# Wider or taller: shrinking a truncation error in the slab stress

Cut off the Coulomb interaction at half the cell height $L$, and the kernel acquires an exponential that changes under in-plane strain. Omitting its derivative leaves an error $X_{xx}$ in the strain derivative of the Hartree energy, hence $|X_{xx}|/A$ in the stress $\sigma_{xx}$, where $A$ is the cell area. The curves show this error for one fixed, neutral model pattern of three Gaussian charges, not a real material.

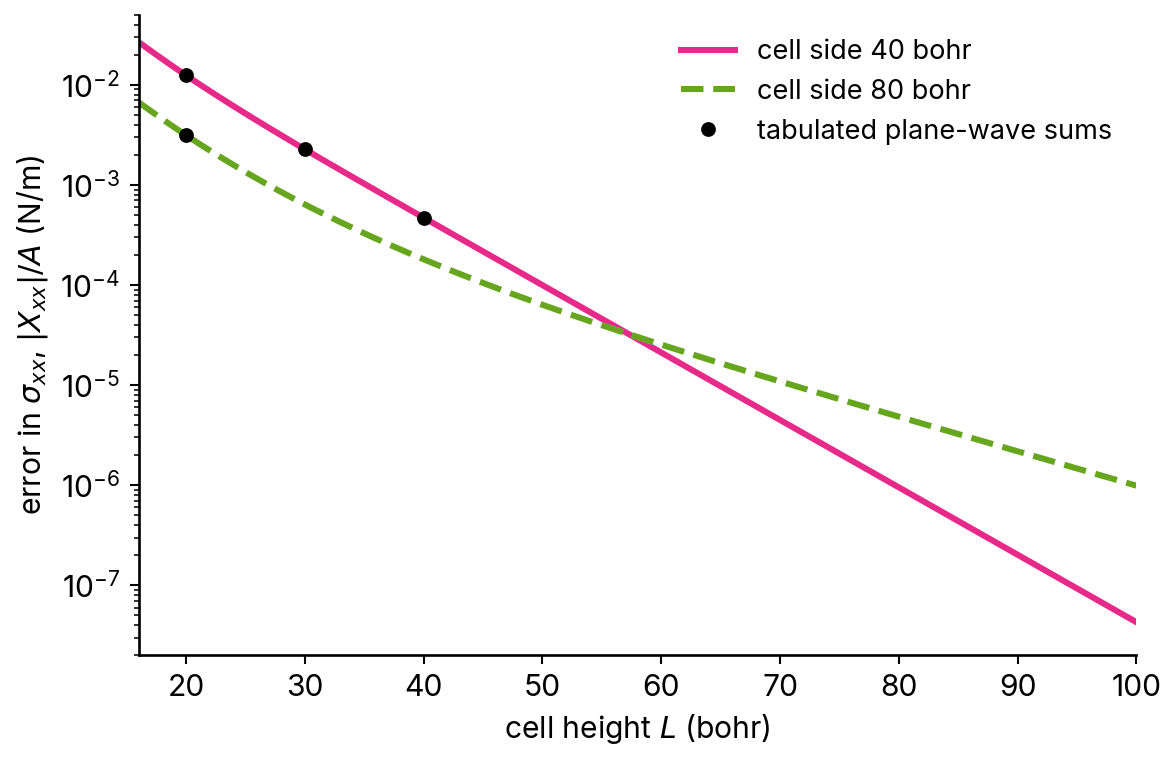

Compare the two black points at $L=20$ bohr. Doubling the side barely changes $X_{xx}$ but spreads it over four times the area, so the wide cell has about a quarter of the error. This advantage lasts until the curves cross.

Beyond the crossing, decay decides. Each in-plane wave vector $g$ contributes roughly as $e^{-gL}$ once $gL\gg1$, and the smallest contributing $g$ scales inversely with the side. From 80 to 100 bohr the solid curve drops about 1.3 decades, the dashed one about 0.7: nearly the expected factor of two.

Now fix the volume instead. The wide cell at $L=20$ bohr is as large as the narrow one at $L=80$ bohr. Read both errors: the same volume buys over three decades more accuracy as height. Restoring the missing derivative removes the error in either cell.